\section*{Spin-1 lattice model of an adsorbed layer: where does the $\ln 2$ in the phase boundary come from?}

\textbf{Question.} I am modelling a layer adsorbed on a semiconductor surface. Each site of a regular lattice is either empty ($S_i=0$) or holds one adsorbed unit in one of two equivalent orientations ($S_i=\pm1$). My Hamiltonian is of the Blume--Emery--Griffiths (BEG) form,
\begin{equation}
H=-J\sum_{\langle ij\rangle}S_iS_j-K\sum_{\langle ij\rangle}S_i^2S_j^2+D\sum_i S_i^2 .
\end{equation}
How do I find the boundary between the aligned, filled layer and the empty one at $T=0$? And if the orientations do not interact ($J=0$), can I get the boundary at $T>0$ without a mean-field approximation? I suspect a lattice gas, but I do not see how the two orientations enter it.

\bigskip
\textbf{Answer.} At $T=0$ you can minimise the energy bond by bond. At $J=0$ you can sum over the orientations site by site, which leaves an Ising model in a temperature-dependent field.

\subsection*{Premises and conventions}

The lattice is connected and periodic, with $N$ sites and $z$ distinct neighbours per site. Each of the $Nz/2$ nearest-neighbour pairs $\langle ij\rangle$ is counted once. The layer exchanges units with a reservoir of chemical potential $\mu_{\rm r}$. If $\varepsilon$ is the energy of an isolated adsorbed unit, then $D=\varepsilon-\mu_{\rm r}$, so $H$ already contains the reservoir term. I write $k$ for Boltzmann's constant and $\beta=1/(kT)$.

\subsection*{Step 1: the boundary at $T=0$}

Take $J>0$ and $J+K>0$. Every site belongs to $z$ bonds, so its term $DS_i^2$ can be shared equally among them. Then $H=\sum_{\langle ij\rangle}b(S_i,S_j)$ with
\begin{equation}
b(s,t)=-Jst-Ks^2t^2+\frac{D}{z}\,(s^2+t^2).
\end{equation}
Up to exchanging the two sites and reversing both signs, there are four cases:
\begin{align}
b(0,0)&=0, & b(1,0)&=\frac{D}{z},\\
b(1,1)&=\frac{2D}{z}-J-K, & b(1,-1)&=\frac{2D}{z}+J-K .
\end{align}
The last case lies above $b(1,1)$ because $J>0$, so it is never a minimum. For the half-filled bond,
\begin{equation}
b(1,0)=\frac{b(0,0)+b(1,1)}{2}+\frac{J+K}{2}.
\end{equation}
It lies above the average of $b(0,0)$ and $b(1,1)$, hence above the smaller of the two, and is never a minimum either.

The lowest bond energy is therefore $b(0,0)$ or $b(1,1)$. A uniform configuration gives this lowest value to all bonds at once, so it is a ground state. Multiplying by $z/2$ bonds per site gives
\begin{equation}
\frac{E_0}{N}=\min\left\{0,\;D-\frac{z(J+K)}{2}\right\}.
\end{equation}
The two entries are equal at
\begin{equation}
\boxed{D=\frac{z(J+K)}{2}\qquad(T=0).}
\end{equation}
Below this value of $D$ the layer is filled and aligned; above it the layer is empty.

For $J=0$ and $K>0$ the comparison of filled with empty bonds is unchanged, and the boundary is $D=zK/2$. But now $b(1,1)=b(1,-1)$, so the filled layer has $2^N$ ground states. This degeneracy is the source of the $\ln2$.

\subsection*{Step 2: summing over orientations at $J=0$}

From here on $J=0$ and $K>0$. Define the occupation $n_i=S_i^2\in\{0,1\}$. The energy depends on the $n_i$ alone. An empty site corresponds to one value of $S_i$ and an occupied site to two, so a given set $\{n_i\}$ arises from $2^{\sum_i n_i}$ spin configurations. The partition function is therefore
\begin{align}
Z&=\sum_{\{n_i\}}2^{\sum_i n_i}\exp\Big[\beta K\sum_{\langle ij\rangle}n_in_j-\beta D\sum_i n_i\Big]\\
&=\sum_{\{n_i\}}\exp\Big[\beta K\sum_{\langle ij\rangle}n_in_j+\beta\mu\sum_i n_i\Big],
\end{align}
where
\begin{equation}
\mu=-D+kT\ln2 .
\end{equation}
This is a lattice gas with attraction $K$ and effective chemical potential $\mu$. The orientations enter through the term $kT\ln2$.

\subsection*{Step 3: from lattice gas to Ising model}

Put $n_i=(1+\sigma_i)/2$ with $\sigma_i=\pm1$. For one pair,
\begin{equation}
-Kn_in_j=-\frac K4\left(1+\sigma_i+\sigma_j+\sigma_i\sigma_j\right).
\end{equation}
On summing over pairs, each $\sigma_i$ appears $z$ times and the constant appears $Nz/2$ times. Adding $-\mu n_i=-\mu(1+\sigma_i)/2$ for each site gives the effective energy
\begin{equation}
H_{\rm eff}=Ne_0-\frac K4\sum_{\langle ij\rangle}\sigma_i\sigma_j-h\sum_i\sigma_i,
\end{equation}
with
\begin{equation}
e_0=-\frac{zK}{8}+\frac{D-kT\ln2}{2},\qquad
h=\frac{zK}{4}-\frac{D-kT\ln2}{2}.
\end{equation}
So the Ising coupling is $K/4$, and at fixed $T$ the field $h$ falls linearly as $D$ rises.

\subsection*{Step 4: the first-order line and its end}

Let $g=-(kT/N)\ln Z$ in the limit $N\to\infty$. Where the derivative exists,
\begin{equation}
\frac{\partial g}{\partial D}=\langle n\rangle=\frac{1+m}{2},\qquad m=\langle\sigma\rangle .
\end{equation}
A jump of $m$ is thus a jump of the coverage $\langle n\rangle$, that is, a first-order transition. The coupling $K/4$ is ferromagnetic, so by the Lee--Yang theorem the free energy is analytic in $h$ for real $h\neq0$. Jumps can occur only at $h=0$, which means
\begin{equation}
\boxed{D=\frac{zK}{2}+kT\ln2\qquad(T<T_c).}
\end{equation}
Here $T_c$ is the critical temperature of the Ising model with coupling $K/4$ on the same lattice, assumed to have $T_c>0$. Below $T_c$ there is a spontaneous magnetisation $m_0>0$, and the coverage jumps between $(1+m_0)/2$ and $(1-m_0)/2$. Above $T_c$ one has $m_0=0$, and the jump is gone. As $T\to0$ the line meets the boundary $D=zK/2$ of Step 1.

On the square lattice, $z=4$, Onsager's critical condition for a coupling $K/4$ reads $\sinh[K/(2kT_c)]=1$. Hence
\begin{equation}
kT_c=\frac{K}{2\ln(1+\sqrt2)} .
\end{equation}
Yang's formula for the spontaneous magnetisation becomes
\begin{equation}
m_0=\left[1-\sinh^{-4}\!\left(\frac{K}{2kT}\right)\right]^{1/8}\qquad(T<T_c).
\end{equation}

\subsection*{Step 5: why the line rises with temperature}

Write $g=e_0+g_{\rm I}(T,h)$, where $g_{\rm I}$ is the Ising free energy per site. Its derivatives are $\partial g_{\rm I}/\partial h=-m$ and $-\partial g_{\rm I}/\partial T=s_{\rm I}$. Both $e_0$ and $h$ depend on $T$, so at fixed $D$ the entropy per site is
\begin{equation}
s=-\frac{\partial g}{\partial T}=\frac{k\ln2}{2}+s_{\rm I}+m\,\frac{k\ln2}{2}
=s_{\rm I}+\langle n\rangle\,k\ln2 .
\end{equation}
The two coexisting phases are mirror images under $\sigma_i\to-\sigma_i$ and share the same $s_{\rm I}$. Going from the dilute to the dense phase therefore changes the entropy per site by
\begin{equation}
\Delta s=m_0\,k\ln2 .
\end{equation}
The dense phase has the larger entropy, because each extra unit brings two orientations. Heating thus moves the boundary to larger $D$. Since $g$ is equal in the two phases, the mean of $H$ per site rises by $T\Delta s$ in the same step.

\subsection*{Numerical illustration}

Consider a model layer on a square lattice of sites on a semiconductor surface, with $J=0$ and an assumed attraction $K=0.1$ eV, held at $T=500$ K.

\begin{itemize}
\item The line starts at $D=zK/2=0.200$ eV for $T=0$.
\item It ends at $T_c=658$ K, where $D=0.239$ eV.
\item The chosen temperature is below $T_c$, so there is a jump. It occurs at $D=zK/2+kT\ln2=0.230$ eV.
\item There $m_0=0.967$, and as $D$ increases through the line the coverage drops from 0.984 to 0.0163.
\item In the reverse step, from dilute to dense, the mean of $H$ rises by $T\Delta s=28.9$ meV per site.
\end{itemize}

In terms of the reservoir, the model layer fills when $\mu_{\rm r}$ rises through $\varepsilon-D$, which at this temperature lies 0.230 eV below the energy of an isolated adsorbed unit.

Step 4 gives the first-order line, plotted here from $T=0$ up to $T_c$ for the square lattice with $J=0$ and $K=0.1$ eV. The layer is dense below the line and dilute above it. The line's height above the horizontal level $zK/2$ is $kT\ln2$, the contribution of the two orientations, which grows from zero to 39.3 meV at $T_c$.

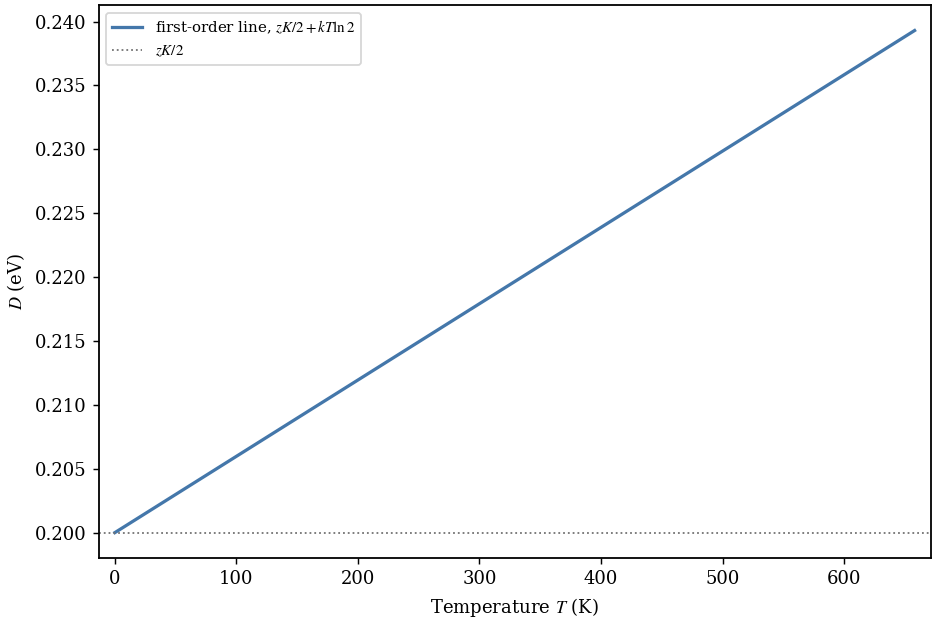

